# Surface tension and trapped gas from the final radii of one bubble

## Data

A void in a liquid Au–Si eutectic bond layer closes off as a sphere of radius $a_0$ = 20.0 µm, with standard error $\sigma_0$ = 0.2 µm. I hold the melt at $T$ = 680 K, set three absolute liquid pressures $P$ in turn, and read the radius once it is at rest. All readings are made for this exercise and rounded as data are, so what I infer describes a model bubble and not the real alloy.

| Reading | $P$ (kPa) | $a$ (µm) |
|---|---|---|
| 1 | 100 | 5.92 |
| 2 | 1000 | 3.80 |
| 3 | 400 | 4.74 |

The standard errors are $\sigma_P$ = 5 kPa and $\sigma_a$ = 0.02 µm, and I take all errors as independent. I want the surface tension $\gamma$, the gas pressure $p_0$ at closure, and the final radius at $P=0$. Readings 1 and 2 will fix the parameters; reading 3 will test them.

## Forward model

I assume a spherical bubble that touches no wall, in liquid at uniform pressure $P\ge0$, with constant $\gamma>0$. It holds $N$ molecules of an insoluble ideal gas and no vapour, and the temperature is $T$ from closure onward. The gas pressure is then $K/a^3$, where

$$K=p_0a_0^3=\frac{3}{4\pi}Nk_BT.$$

Up to a constant, the free energy at fixed $T$ and $P$ and its derivative are

$$G=4\pi\gamma a^2+\frac{4\pi}{3}a^3P-Nk_BT\ln\frac{a^3}{a_0^3},\qquad \frac{dG}{da}=\frac{4\pi}{a}\left(Pa^3+2\gamma a^2-K\right).$$

The bracket rises monotonically from $-K$ without bound, so $G$ has a single minimum, at

$$Pa^3+2\gamma a^2=K,\quad\text{that is,}\quad P+\frac{2\gamma}{a}=p_0\left(\frac{a_0}{a}\right)^3. \tag{1}$$

The bubble shrinks to this radius if $p_0<P+2\gamma/a_0$. At zero absolute pressure the final radius is

$$a_*=\sqrt{\frac{p_0a_0^3}{2\gamma}}.$$

Since $p_0$ and $a_0$ enter (1) through $K$ alone, final radii cannot separate them. That is why I need the closure radius.

## Inversion

Equation (1) is linear in $\gamma$ and $K$. With $D=a_1^2-a_2^2$, readings 1 and 2 give

$$\gamma=\frac{P_2a_2^3-P_1a_1^3}{2D},\qquad K=\frac{a_1^2a_2^2\,(P_2a_2-P_1a_1)}{D}. \tag{2}$$

I find $\gamma$ = 0.828 N/m and $K$ = 7.88 × 10⁻¹¹ J. Hence $N$ = 3.52 × 10¹⁰ and $p_0$ = 9.85 kPa. This lies below $2\gamma/a_0$ = 82.8 kPa, so the final radius is smaller than $a_0$ at every $P\ge0$.

## How the errors carry through

I work to first order in the data errors. Differentiating (1) at reading $i$ gives

$$dK-2a_i^2\,d\gamma=e_i,\qquad e_i=a_i^3\,dP_i+b_i\,da_i,\qquad b_i=3P_ia_i^2+4\gamma a_i.$$

The $e_i$ are independent, with variances $s_i^2=a_i^6\sigma_P^2+b_i^2\sigma_a^2$. Solving the pair,

$$d\gamma=\frac{e_2-e_1}{2D},\qquad dK=\frac{a_1^2e_2-a_2^2e_1}{D}. \tag{3}$$

Averaging their squares and their product yields

$$\sigma_\gamma^2=\frac{s_1^2+s_2^2}{4D^2},\qquad \sigma_K^2=\frac{a_2^4s_1^2+a_1^4s_2^2}{D^2},\qquad \operatorname{cov}(\gamma,K)=\frac{a_2^2s_1^2+a_1^2s_2^2}{2D^2}.$$

Both errors diverge as the two radii approach each other, so I have used the two extreme readings. They give $\sigma_\gamma$ = 0.040 N/m and $\sigma_K/K$ = 2.7 %, with a correlation coefficient of 0.92.

For $p_0=K/a_0^3$ the closure radius adds its own error:

$$\left(\frac{\sigma_{p_0}}{p_0}\right)^2=\left(\frac{\sigma_K}{K}\right)^2+\left(\frac{3\sigma_0}{a_0}\right)^2.$$

With $3\sigma_0/a_0$ = 3.0 %, I obtain $p_0$ = 9.85 ± 0.40 kPa.

## Predictions

At another, prescribed pressure, (1) gives $b\,da=dK-2a^2d\gamma$, with $b=3a^2P+4\gamma a$. Inserting (3),

$$b\,da=w_1e_1+w_2e_2,\qquad w_1=\frac{a^2-a_2^2}{D},\qquad w_2=\frac{a_1^2-a^2}{D},$$

so the predicted radius has the standard error

$$\sigma_{\rm pred}=\frac{\sqrt{w_1^2s_1^2+w_2^2s_2^2}}{b}. \tag{4}$$

At the pressure of reading 3, the root of (1) is 4.716 ± 0.020 µm. The reading minus this prediction is 0.024 µm. That difference also carries the errors of reading 3 itself, so its standard error is

$$\sqrt{\sigma_{\rm pred}^2+\sigma_a^2+(a^3\sigma_P/b)^2},$$

or 0.031 µm. The test reading agrees with the model within one standard error.

At $P=0$, (1) and (4) give $a_*$ = 6.90 ± 0.09 µm. Treating $\gamma$ and $K$ as independent would give $\tfrac12a_*\sqrt{(\sigma_K/K)^2+(\sigma_\gamma/\gamma)^2}$ = 0.19 µm. This overstates the error, because positively correlated changes in $K$ and $\gamma$ partly cancel in their ratio.

The final radius falls from $a_*$ as the pressure rises, steeply at first and then ever more slowly, along the root of (1) for fixed $\gamma$ = 0.828 N/m and $K$ = 7.88 × 10⁻¹¹ J. The curve passes through readings 1 and 2 by construction, so only its closeness to reading 3 tests the model. To reach $a_*$ I extrapolate over its steepest part, below the lowest reading at 100 kPa.

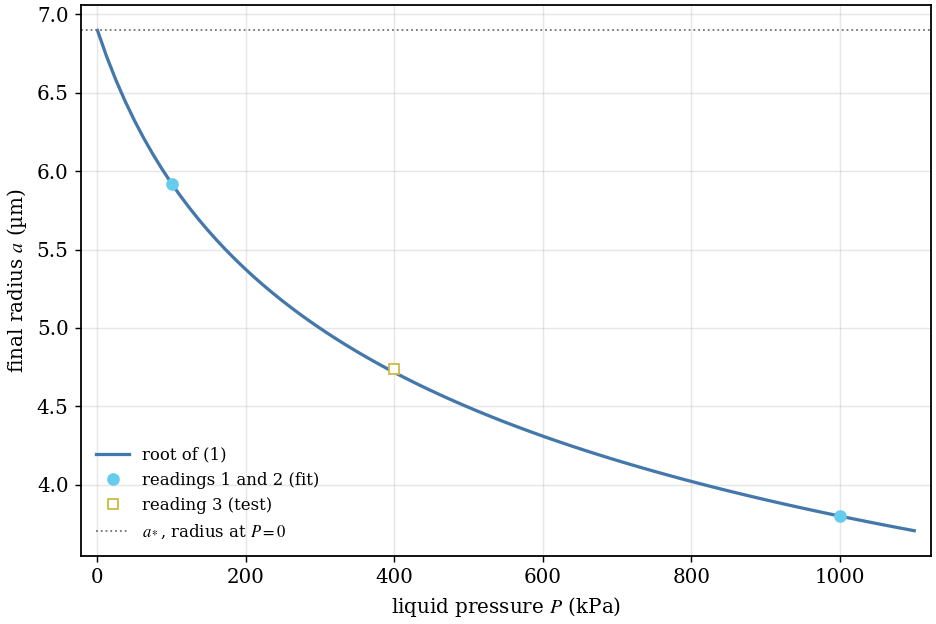

## Errors shared by all readings

If every radius, including $a_0$, is read too large by a factor $\lambda$, (2) returns $\lambda\gamma$ and $\lambda^3K$, while $p_0$ is unchanged. Every term of (1) scales by $\lambda^3$, so reading 3 cannot reveal the fault. A relative error in the length scale passes undetected into $\gamma$.

If every pressure is entered too high by $\delta$, (2) shifts by

$$\Delta\gamma=-\frac{a_1^3-a_2^3}{2D}\,\delta,\qquad \Delta K=-\frac{a_1^2a_2^2}{a_1+a_2}\,\delta.$$

Counting pressures from an ambient of 100 kPa instead of from vacuum makes $\delta$ minus that amount. It would raise my inferred $\gamma$ by 0.37 N/m, which is 9.2 times its standard error.